Kramers–Kronig relations from causality

STATEMENT

A real force f(t) drives a real observable x(t), measured from its value in the undisturbed state. Integrals written without limits run over the whole real line, a star denotes the complex conjugate, and ‖ψ‖² stands for the integral of |ψ|² over the whole real line. The function sgn t equals +1 for t > 0 and −1 for t < 0.

Premises

A1. The response is linear and invariant under shifts of time:

x(t) = χ∞ f(t) + ∫ φ(s) f(t − s) ds.   (1)

The real constant χ∞ is the instantaneous part of the response. The real function φ, the response function, is the delayed part.

A2. The response is causal: φ(t) = 0 for t < 0. By (1), x(t) then does not depend on the force at times later than t.

A3. The response function is square integrable: ‖φ‖ is finite.

A4. The response function is also absolutely integrable: ∫ |φ(t)| dt is finite. This premise is used where it is named.

Conventions

Harmonic quantities vary as e^(−iωt). The susceptibility is

χ(ω) = χ∞ + g(ω),   g(ω) = ∫ φ(t) e^(iωt) dt.   (2)

Without A4, the integral in (2) means the mean-square limit, as T → ∞, of the integral over |t| < T. We write χ = χ′ + iχ″ and g = g′ + ig″, where the primes mark real and imaginary parts. Thus g′ = χ′ − χ∞ and g″ = χ″. The symbol P∫ denotes the principal value: the interval |ν − ω| < δ is left out of the integration over ν, and then δ → 0.

Theorem

(a) Under A1–A3, formula (2) with a complex frequency z in place of ω defines a function χ(z) that is analytic in the upper half plane Im z > 0. As Im z → 0 it approaches χ(ω) in mean square.

(b) Under A1–A4, χ(ω) is continuous, tends to χ∞ as |ω| → ∞, and obeys at every ω > 0 the Kramers–Kronig relations

χ′(ω) − χ∞ = (2/π) P∫₀^∞ ν χ″(ν)/(ν² − ω²) dν,   (3)

χ″(ω) = −(2ω/π) P∫₀^∞ [χ′(ν) − χ∞]/(ν² − ω²) dν.   (4)

At zero frequency χ is real and obeys the sum rule

χ(0) − χ∞ = (2/π) ∫₀^∞ χ″(ν)/ν dν,   (5)

in which the lower limit is approached from above.

(c) Under A1–A3 alone, (3) and (4) hold for almost every ω > 0, with the limit δ → 0 taken in mean square on any interval 0 < a ≤ ω ≤ b.

(d) Conversely, if A1 and A3 hold and χ obeys (3) and (4) in the sense of (c), then φ(t) = 0 for almost every t < 0.

With the opposite convention e^(+iωt), χ is replaced by χ*. Then χ″ changes sign, and the right sides of (3), (4) and (5) each acquire a factor −1.

PROOF

The proof uses the Cauchy–Schwarz inequality and four standard theorems.

Fubini's theorem: the order of two integrations may be exchanged if the double integral of the modulus is finite.

Dominated convergence: a limit may be taken under an integral if the integrands converge almost everywhere and their moduli stay below one fixed integrable function.

Plancherel's theorem: if ψ(t) is square integrable and Ψ(ω) is its transform in the convention of (2), then ‖Ψ‖² = 2π‖ψ‖². In particular, A3 makes ‖g‖ finite.

The Riemann–Lebesgue lemma: the transform of an absolutely integrable function tends to zero as |ω| → ∞.

Step 1. Meaning and symmetry of χ

Assume A4, so that the integral in (1) converges for a bounded force. Insert f(t) = f₀ cos ωt = f₀ Re e^(−iωt), with f₀ real. Since φ is real, the real part can be taken after the integration:

x(t) = f₀ Re{[χ∞ + ∫ φ(s) e^(iωs) ds] e^(−iωt)} = f₀ [χ′(ω) cos ωt + χ″(ω) sin ωt].

So χ′ gives the response in phase with the force, and χ″ the response that lags by a quarter period. Over one period cos² ωt averages to 1/2 and sin ωt cos ωt to zero, so the average of f dx/dt is

⟨f dx/dt⟩ = ω χ″(ω) f₀²/2.   (6)

When f dx is a positive multiple of the work done on the system, χ″ therefore measures absorption.

The integrand of (2) is continuous in ω and has modulus |φ(t)|. By dominated convergence g is continuous, and by the Riemann–Lebesgue lemma it tends to zero as |ω| → ∞. This proves the first two claims of (b) and identifies χ∞ with χ(∞).

Conjugating (2) for real φ gives

g(−ω) = g(ω)*.   (7)

Hence g′ is even, g″ is odd, and g(0) is real. Without A4, (7) holds for each integral over |t| < T and therefore, almost everywhere, for their mean-square limit.

Step 2. Analyticity

Put z = ω + iη with η > 0. By A2 the integral runs over positive times:

g(z) = ∫₀^∞ φ(t) e^(iωt) e^(−ηt) dt.   (8)

Causality has removed the negative times, at which e^(−ηt) grows without bound. The integrals of e^(−2ηt) and of t² e^(−2ηt) over t > 0 are 1/(2η) and 1/(4η³). The Cauchy–Schwarz inequality then gives

∫₀^∞ |φ(t)| e^(−ηt) dt ≤ ‖φ‖/√(2η),

∫₀^∞ t |φ(t)| e^(−ηt) dt ≤ ‖φ‖/√(4η³).

The first bound shows that (8) converges absolutely. Now fix η₀ > 0. Throughout the half plane Im z > η₀, the z-derivative of the integrand, it φ(t) e^(izt), has modulus at most t|φ(t)| e^(−η₀t), and so has every difference quotient. By the second bound this function is integrable. Dominated convergence shows that the complex derivative

dg/dz = i ∫₀^∞ t φ(t) e^(izt) dt

exists there. Since η₀ is any positive number, g and χ = χ∞ + g are analytic for Im z > 0.

At fixed η, (8) is the transform of φ(t) e^(−ηt). Plancherel's theorem gives

∫ |g(ω + iη) − g(ω)|² dω = 2π ∫₀^∞ φ(t)² [1 − e^(−ηt)]² dt.

The integrand on the right stays below φ² and tends to zero with η, so the integral tends to zero. This proves (a).

Step 3. An integral with the singular point cut out

Steps 3 and 4 use A1, A3 and A4, but not causality. For real ω and δ > 0 define

J(ω, δ) = ∫ g(ν)/(ν − ω) dν, taken over |ν − ω| > δ.   (9)

The integral of 1/(ν − ω)² over this range is 2/δ. By the Cauchy–Schwarz inequality J converges absolutely, and

|J(ω, δ)| ≤ √(2/δ) ‖g‖.   (10)

Substitute ν = ω + u and restrict u for the moment to δ < |u| < Λ. Insert g(ω + u) from (2). The double integral of the modulus |φ(t)|/|u| equals 2 ln(Λ/δ) ∫ |φ| dt, which is finite by A4. Fubini's theorem allows the integration over u to be done first, and the restricted integral becomes

∫ φ(t) e^(iωt) K(t) dt,

where K(t) is the integral of e^(iut)/u over δ < |u| < Λ. Pairing u with −u cancels the cosine and doubles the sine:

K(t) = 2i ∫ sin(ut)/u du, taken from δ to Λ,

so that

K(t) = 2i [Si(Λt) − Si(δt)].   (11)

Here Si(y) = ∫₀^y (sin v)/v dv is the sine integral. It is odd and continuous, and it tends to π/2 as y → +∞ (Dirichlet's integral). A continuous function with finite limits at both ends of the real line is bounded, so there is a constant M with |Si(y)| ≤ M for all real y.

Step 4. Removing the cutoffs

As Λ → ∞, Si(Λt) tends to (π/2) sgn t for every t ≠ 0. The integrand φ(t) e^(iωt) K(t) has modulus at most 4M|φ(t)|, so dominated convergence applies and yields

J(ω, δ) = iπ h(ω) − 2i ∫ φ(t) Si(δt) e^(iωt) dt,   (12)

where

h(ω) = ∫ sgn(t) φ(t) e^(iωt) dt.   (13)

As δ → 0, Si(δt) tends to zero at every t, while the integrand in (12) has modulus at most M|φ(t)|. The last term of (12) therefore vanishes in the limit, and at every real ω

P∫ g(ν)/(ν − ω) dν = iπ h(ω).   (14)

Thus the principal value exists, and taking it amounts to multiplying the response function by iπ sgn t.

Step 5. Causality

By A2, φ vanishes where sgn t = −1. Hence sgn(t) φ(t) = φ(t) for t ≠ 0, and h = g. Equation (14) becomes

P∫ g(ν)/(ν − ω) dν = iπ g(ω) = −π g″(ω) + iπ g′(ω).   (15)

Its imaginary and real parts are the relations on the whole frequency axis:

χ′(ω) − χ∞ = (1/π) P∫ χ″(ν)/(ν − ω) dν,

χ″(ω) = −(1/π) P∫ [χ′(ν) − χ∞]/(ν − ω) dν.

Step 6. Folding onto positive frequencies

Let 0 < δ < ω, so that the omitted interval lies on the positive axis. In the part of (9) with ν < 0, replace ν by −ν and use (7). That part becomes

−∫₀^∞ g(ν)*/(ν + ω) dν.

Let D be the set of positive ν with |ν − ω| > δ. Collecting both parts on D gives

J(ω, δ) = ∫_D [g(ν)/(ν − ω) − g(ν)*/(ν + ω)] dν + r.   (16)

The remainder r is the integral of −g(ν)*/(ν + ω) over the omitted interval. This interval has length 2δ, and on it ν + ω > ω. By the Cauchy–Schwarz inequality,

|r| ≤ √(2δ) ‖g‖/ω,   (17)

which tends to zero with δ. The two partial-fraction identities

1/(ν − ω) − 1/(ν + ω) = 2ω/(ν² − ω²),

1/(ν − ω) + 1/(ν + ω) = 2ν/(ν² − ω²)

give the coefficients of g′ and of ig″ in the bracket of (16). Letting δ → 0 and using (15), we obtain

P∫₀^∞ [2ω g′(ν) + 2iν g″(ν)]/(ν² − ω²) dν = −π g″(ω) + iπ g′(ω).   (18)

The imaginary part of (18), divided by π, is (3). The real part, divided by −π, is (4).

At ω = 0 the omitted interval is symmetric about the origin, and folding leaves no remainder. Then J(0, δ) is the integral of [g(ν) − g(ν)*]/ν = 2iχ″(ν)/ν from δ to ∞. By (15) it tends to iπ g(0). Division by iπ gives (5) and completes the proof of (b).

Step 7. Square-integrable response functions

Now drop A4, and leave A2 aside for the moment. Let φ_T equal φ for |t| < T and zero elsewhere, and let g_T be its transform. The Cauchy–Schwarz inequality gives ∫ |φ_T| dt ≤ √(2T) ‖φ‖. So φ_T satisfies both A3 and A4, and (12) holds for it.

As T → ∞, ‖φ − φ_T‖ tends to zero, and by Plancherel's theorem so does ‖g − g_T‖. The bound (10), applied to g − g_T, shows that the left side of (12) converges at every ω to J(ω, δ). The right side is the transform of φ_T times the bounded function iπ sgn t − 2i Si(δt), so it converges in mean square to the transform of φ times that function. A sequence that converges in mean square has a subsequence that converges almost everywhere, and the two limits therefore agree almost everywhere. Thus (12) holds for φ itself at almost every ω, with the transforms read as mean-square limits.

Plancherel's theorem, applied to the last term of (12), gives

∫ |J(ω, δ) − iπ h(ω)|² dω = 8π ∫ φ(t)² Si(δt)² dt.   (19)

The integrand on the right stays below M²φ² and tends to zero with δ. Hence J tends to iπh in mean square.

On an interval 0 < a ≤ ω ≤ b, with δ < a, the bound (17) gives |r| ≤ √(2δ) ‖g‖/a, so r tends to zero uniformly. The integral over D in (16) therefore tends to iπh in mean square on that interval. With A2 we have h = g, and (18) follows in the mean-square sense. This proves (c).

Step 8. The converse

Assume A1 and A3, and suppose that (3) and (4) hold in the sense of (c). Together they state that the integral over D in (16) tends to iπg in mean square on every interval 0 < a ≤ ω ≤ b. Step 7 showed, without A2, that the same integral tends to iπh. Hence g = h for almost every ω > 0.

Both g and h are transforms of real functions, so both obey (7), and the equality extends to negative ω. Their difference is the transform of (1 − sgn t) φ(t), which equals 2φ(t) for t < 0 and zero for t > 0. By Plancherel's theorem,

0 = ‖g − h‖² = 8π ∫₀^∞ φ(−t)² dt.   (20)

So φ vanishes at almost every negative time. This proves (d).

Step 9. A form without principal values

For ω > 0 the function 1/(ν² − ω²) has the antiderivative (1/(2ω)) ln|(ν − ω)/(ν + ω)|, which vanishes at ν = 0 and as ν → ∞. Its integral over D comes from the two edges of the omitted interval and equals

(1/(2ω)) ln[(2ω + δ)/(2ω − δ)].

This tends to zero with δ. Any quantity independent of ν may therefore be subtracted from the numerators in (3) and (4). Under A1–A4, subtract from each numerator its value at ν = ω:

χ′(ω) = χ∞ + (2/π) ∫₀^∞ [ν χ″(ν) − ω χ″(ω)]/(ν² − ω²) dν,   (21)

χ″(ω) = −(2ω/π) ∫₀^∞ [χ′(ν) − χ′(ω)]/(ν² − ω²) dν.   (22)

If χ is differentiable at ω, both integrands have finite limits at ν = ω, and the integrals are ordinary ones.

NUMERICAL ILLUSTRATION: A MODEL GATE OXIDE NEAR A LATTICE RESONANCE

Consider a uniform insulating film between two electrodes, with a macroscopic electric field E(t) inside it. In SI units take f = ε₀E, where ε₀ is the vacuum permittivity, and let x be the polarization. Then χ is the electric susceptibility and 1 + χ is the relative permittivity. The work of polarization per unit volume is E dx, so by (6) χ″ measures absorption.

In the model the polarization has an instantaneous electronic part χ∞f and a lattice part p. The lattice part is one damped mode of angular frequency ω₀, damping rate γ and dimensionless strength S:

d²p/dt² + γ dp/dt + ω₀² p = S ω₀² f,   with 0 < γ < 2ω₀.

An impulse of f with unit area, applied at t = 0 to the lattice at rest, leaves p = 0 and dp/dt = Sω₀². The free motion that follows is the response function:

φ(t) = (Sω₀²/Ω) e^(−γt/2) sin Ωt for t > 0,   Ω = √(ω₀² − γ²/4),

with φ = 0 for t < 0. This function is real, causal and bounded by a decaying exponential, so A1–A4 hold. Writing the sine as two exponentials and integrating in (2) gives

g(ω) = (Sω₀²/(2iΩ)) [1/(γ/2 − i(ω + Ω)) − 1/(γ/2 − i(ω − Ω))] = Sω₀²/(ω₀² − ω² − iγω).

The poles lie at z = ±Ω − iγ/2, in the lower half plane, in agreement with (a). On the real axis χ is differentiable, with

χ′(ω) = χ∞ + Sω₀² (ω₀² − ω²)/[(ω₀² − ω²)² + γ²ω²],   (23)

χ″(ω) = Sω₀² γω/[(ω₀² − ω²)² + γ²ω²].   (24)

Take the assumed parameters χ∞ = 3, S = 16, ω₀/2π = 10 THz and γ/2π = 1 THz. All the numbers below belong to this model. In the table, χ′ is found once from (23) and once by numerical integration of the absorption (24) in (21). Likewise χ″ is found once from (24) and once by integration of (23) in (22).

ω/2π in THz | χ′ from (23) | χ′ from (21) | χ″ from (24) | χ″ from (22)
5 | 24.24 | 24.24 | 1.416 | 1.416
9.5 | 87.18 | 87.18 | 82.02 | 82.02
10 | 3.000 | 3.000 | 160.0 | 160.0
10.5 | −73.17 | −73.17 | 78.03 | 78.03
15 | −9.618 | −9.618 | 1.514 | 1.514

The integrals reproduce the closed forms at all five frequencies. The weight ν/(ν² − ω²) in (3) is positive for ν > ω and negative for ν < ω, so absorption above the driving frequency raises χ′ and absorption below it lowers χ′. In the table χ′ exceeds χ∞ below the resonance and falls short of it above. At ω = ω₀ the two contributions cancel and χ′ = χ∞.

The steep fall of χ′ through χ∞ takes place within the absorption peak of χ″. The curves show (23) and (24) near the resonance, for χ∞ = 3, S = 16, ω₀/2π = 10 THz and γ/2π = 1 THz. The points are the integrals (21) and (22) at the three middle frequencies of the table: each is computed from the other part of χ, taken over all positive frequencies, and falls on its own curve.

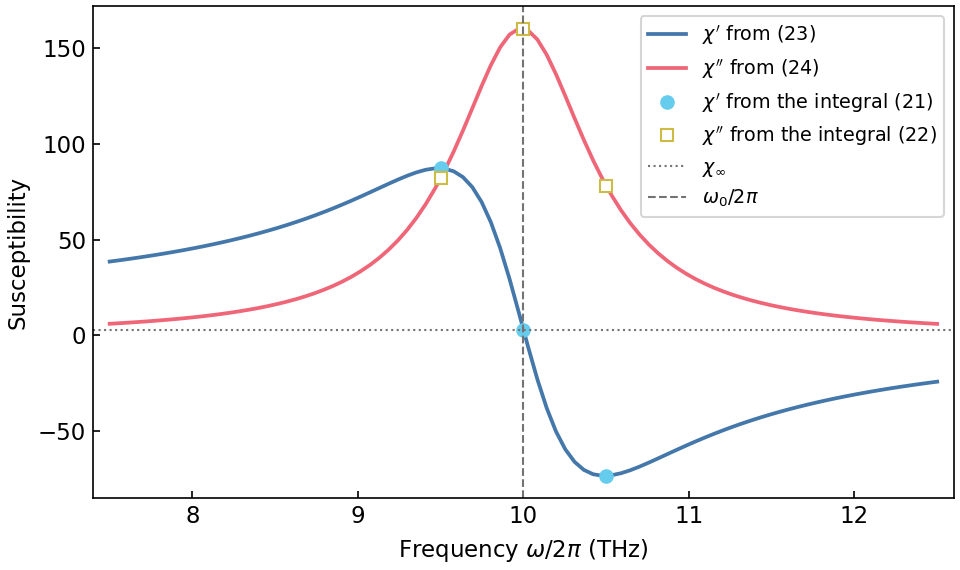

Numerical integration of (24) in the sum rule (5) gives χ(0) − χ∞ = 16, equal to the strength S. The band from 5 to 15 THz supplies 94.9 % of this integral. The static relative permittivity is 1 + χ(0) = 20, compared with 1 + χ∞ = 4 at high frequency. A film of thickness d has the static capacitance ε₀[1 + χ(0)]/d per unit area, and 80 % of that capacitance is fixed, through (5), by the absorption spectrum of the lattice mode.